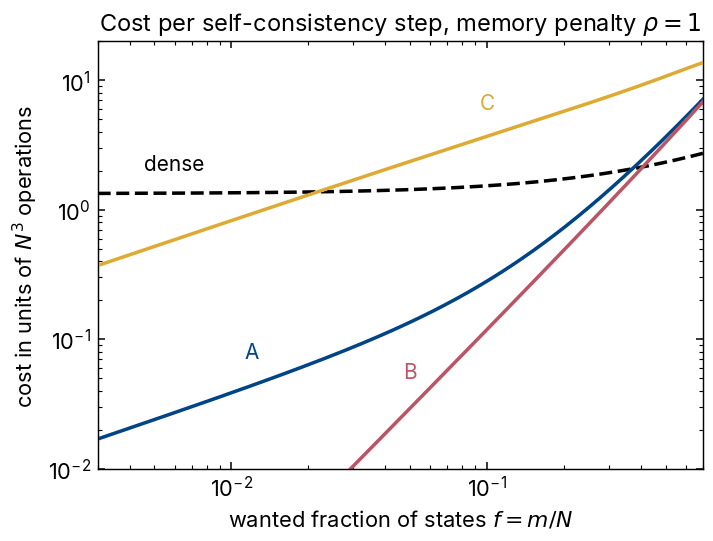

The figure compares modelled operation counts for finding the lowest $m$ eigenstates of an $N\times N$ Hamiltonian $H$. The solid curves are one block solver with three prices for applying $H$: an explicit matrix (C), plane waves for a 32-atom cobalt cell (A), and no cost at all (B). The number of filter steps $J$ is not plotted, but it can be recovered.

**Derivation.** The solver carries $1.2fN$ vectors, including guard states. Each needs $J+1$ applications of $H$, at $\eta N^2$ operations apiece. Orthonormalization, projection, rotation and the small diagonalization cost $S(f)$, whatever the price of $H$. In units of $N^3$,

$$K_\eta(f)=1.2f\,(J+1)\,\eta+S(f).$$

All three curves assume the same free-electron-like spectrum and a hundredfold error reduction, hence the same $J(f)$. Since $\eta_B=0$, curve B is $S$ itself. With $\eta_C=2$,

$$J+1=\frac{K_C-K_B}{2.4f},\qquad \frac{K_A-K_B}{K_C-K_B}=\frac{\eta_A}{2}.$$

The second ratio must not depend on $f$, although A nearly merges with B on the right and separates from it on the left.

**Test.** At $f=0.1$, the curves read $K_A\approx0.28$, $K_B\approx0.12$ and $K_C\approx3.7$. The ratio is $0.16/3.58\approx0.045$, so $\eta_A\approx0.09$. At the left edge, $f=0.003$, B has left the frame; continued with its slope of 2, it would be near $10^{-4}$. There $K_A/K_C$ alone should reproduce the ratio. Read the two end points and divide.

**Estimate.** At $f=0.1$, $J+1\approx3.58/0.24\approx15$, so about 14 filter steps. Now read C at $f=0.01$, where B is again negligible, and divide by $0.024$: $J$ is more than twice as large. With a fixed share of guard states, the gap that the filter must resolve shrinks relative to the spectral width as $f$ falls. This is why C rises less than tenfold over that decade.